# Bonding time of a thin Sn film between Cu pads

## Problem

In transient liquid phase bonding, a molten film reacts with the pads on either side until solid compound has replaced it. Two Cu pads of a fine-pitch bond enclose a Sn film of thickness $h$ = 1 µm, measured before any reaction. The bond is held at a constant temperature at which the film is liquid. Use a model with these premises:

- One compound, taken to be Cu₆Sn₅, grows as a flat layer of thickness $x$ on each pad.
- Its grains are square columns of width $d$, separated by boundaries of width $\delta \ll d$. They coarsen in step with the layer, $d = cx$, with constant $c$.
- Cu crosses the layer by quasi-steady diffusion along the boundaries, with a constant diffusivity and a fixed concentration drop. The grain interiors carry no flux, and Sn does not cross.
- Arriving Cu spreads over the growth front and reacts at once.
- The liquid is pure Sn, and none is squeezed out. The pads are not used up, and they move so that no gap opens.

All values in the table are assumed, so the results belong to the model and are not measured properties of Cu–Sn joints.

| Parameter | Symbol | Assumed value |
|---|---|---|
| Boundary width | $\delta$ | 0.5 nm |
| Cu diffusivity in a boundary | $D_b$ | 100 µm²/s |
| Cu concentration drop along a boundary | $\Delta n$ | 500 mol/m³ |
| Grain width per layer thickness | $c$ | 0.5 |
| Compound volume per mole of Cu₆Sn₅ | $V_c$ | 120 cm³/mol |
| Molar volume of liquid Sn | $V_l$ | 17 cm³/mol |

1. Derive the growth law $x(t)$.
2. Find the time needed to consume the liquid.
3. Decide whether a dwell of 90 s suffices if the film is 10 % too thick.
4. Compare with grains that keep a fixed width.

## Solution

### 1. Growth law

Each grain has four edges of length $d$, each shared with a neighbour. The boundary length per unit area is therefore $2d/d^2 = 2/d$, and for $\delta \ll d$ the boundaries occupy the area fraction $2\delta/d$.

In quasi-steady diffusion the concentration falls linearly from pad to liquid. By Fick's first law, the molar Cu flux toward the liquid, per unit pad area, is

$$J = \frac{2\delta}{d}\,D_b\,\frac{\Delta n}{x}.$$

The compound holds $n_{\mathrm{Cu}} = 6/V_c$ = 50000 mol/m³ of Cu. Conservation of Cu at the front requires $n_{\mathrm{Cu}}\,\mathrm{d}x/\mathrm{d}t = J$, so

$$\frac{\mathrm{d}x}{\mathrm{d}t} = \frac{A}{d\,x}, \qquad A = 2\delta D_b\,\frac{\Delta n}{n_{\mathrm{Cu}}}.$$

With the data,

$A$ = 2 × (5.00 × 10⁻⁴ µm) × (100 µm²/s) × 0.0100 = 0.00100 µm³/s.

Inserting $d = cx$ gives $x^2\,\mathrm{d}x = (A/c)\,\mathrm{d}t$. One factor of $x$ comes from the lengthening diffusion path, the other from the loss of boundaries. Integration from a thickness $x_0$ at $t = 0$ yields

$$x^3 = x_0^3 + \frac{3At}{c}.$$

In the limit $x_0 \to 0$, the layer grows as $x = (3At/c)^{1/3}$.

### 2. Bonding time

Per unit area, a layer of thickness $x$ contains $5x/V_c$ moles of Sn, which occupied a thickness $5xV_l/V_c$ as liquid. The liquid thickness used per compound thickness is thus

$\phi = 5V_l/V_c$ = 5 × (17 cm³/mol)/(120 cm³/mol) = 0.708.

Two layers draw on the same film, leaving a liquid thickness

$$\ell = h - 2\phi x.$$

The liquid is gone when each layer reaches

$x_f = h/(2\phi)$ = (1 µm)/(2 × 0.708) = 0.706 µm.

Setting $x = x_f$ in the growth law with $x_0 \to 0$ gives the bonding time:

$$\boxed{t_b = \frac{c}{3A}\left(\frac{h}{2\phi}\right)^3}$$

Numerically,

$t_b$ = 0.5 × (0.706 µm)³/(3 × 0.00100 µm³/s) = **58.6 s**.

The remaining liquid follows $\ell = h\,[1-(t/t_b)^{1/3}]$, so half of the film is consumed in the first eighth of the bonding time:

| Stage | $t$ (s) | $x$ (µm) | $d$ (µm) | $\ell$ (µm) |
|---|---|---|---|---|
| $t_b/8$ | 7.33 | 0.353 | 0.176 | 0.500 |
| $t_b/2$ | 29.3 | 0.560 | 0.280 | 0.206 |
| $t_b$ | 58.6 | 0.706 | 0.353 | 0 |

An initial layer formed from the same film leaves $x_f$ unchanged and changes the time to $t_b[1-(x_0/x_f)^3]$. For an assumed $x_0$ = 50 nm, the ratio $\delta/d$ starts at 0.0200 and falls thereafter. This start shortens the bonding time by a fraction of 3.55 × 10⁻⁴.

### 3. Thickness tolerance

Since $t_b \propto h^3$, a relative excess thickness $\varepsilon$ multiplies the time by $(1+\varepsilon)^3$. The film that is 10 % too thick needs

(58.6 s) × 1.33 = **78.0 s**,

so the dwell $t_d$ = 90 s suffices. Solving the bonding-time formula for $h$ gives the thickest film that this dwell consumes:

$h_{\max} = 2\phi\,(3At_d/c)^{1/3}$ = 1.15 µm.

### 4. Comparison with a fixed grain width

With constant $d$, the rate equation becomes $x\,\mathrm{d}x = (A/d)\,\mathrm{d}t$. Growth from zero thickness then follows $x^2 = 2At/d$, and the bonding time is

$$t_{\mathrm{fix}} = \frac{d}{2A}\left(\frac{h}{2\phi}\right)^2.$$

Choosing the final width of the coarsening layer, $d = cx_f$, gives $t_{\mathrm{fix}} = \tfrac{3}{2}t_b$ = 87.9 s. The coarsening layer finishes sooner because, at every thickness below $x_f$, its grains are finer and supply more boundary area.

Doubling the film thickness multiplies the time by 4 at a given fixed grain width, but by 8 when $d = cx$. In the coarsening model, a film of 2 µm therefore needs 469 s.

The bonding time is plotted against film thickness on logarithmic axes, as a line of slope 3 for coarsening grains with $c$ = 0.5 and of slope 2 for grains held at $d$ = 0.353 µm, both with $A$ = 0.00100 µm³/s. The coarsening line reaches the dwell of 90 s at $h_{\max}$ = 1.15 µm. The two lines cross at $h$ = 1.50 µm, so coarsening grains finish sooner than grains of this fixed width only in films thinner than that.

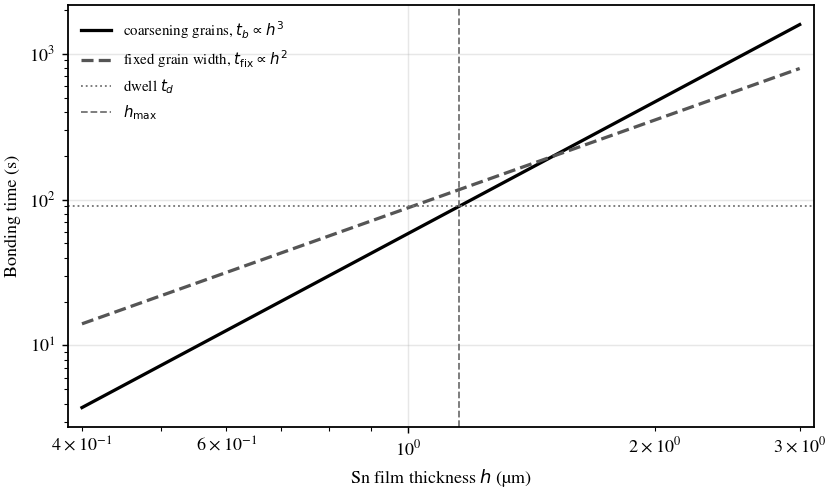

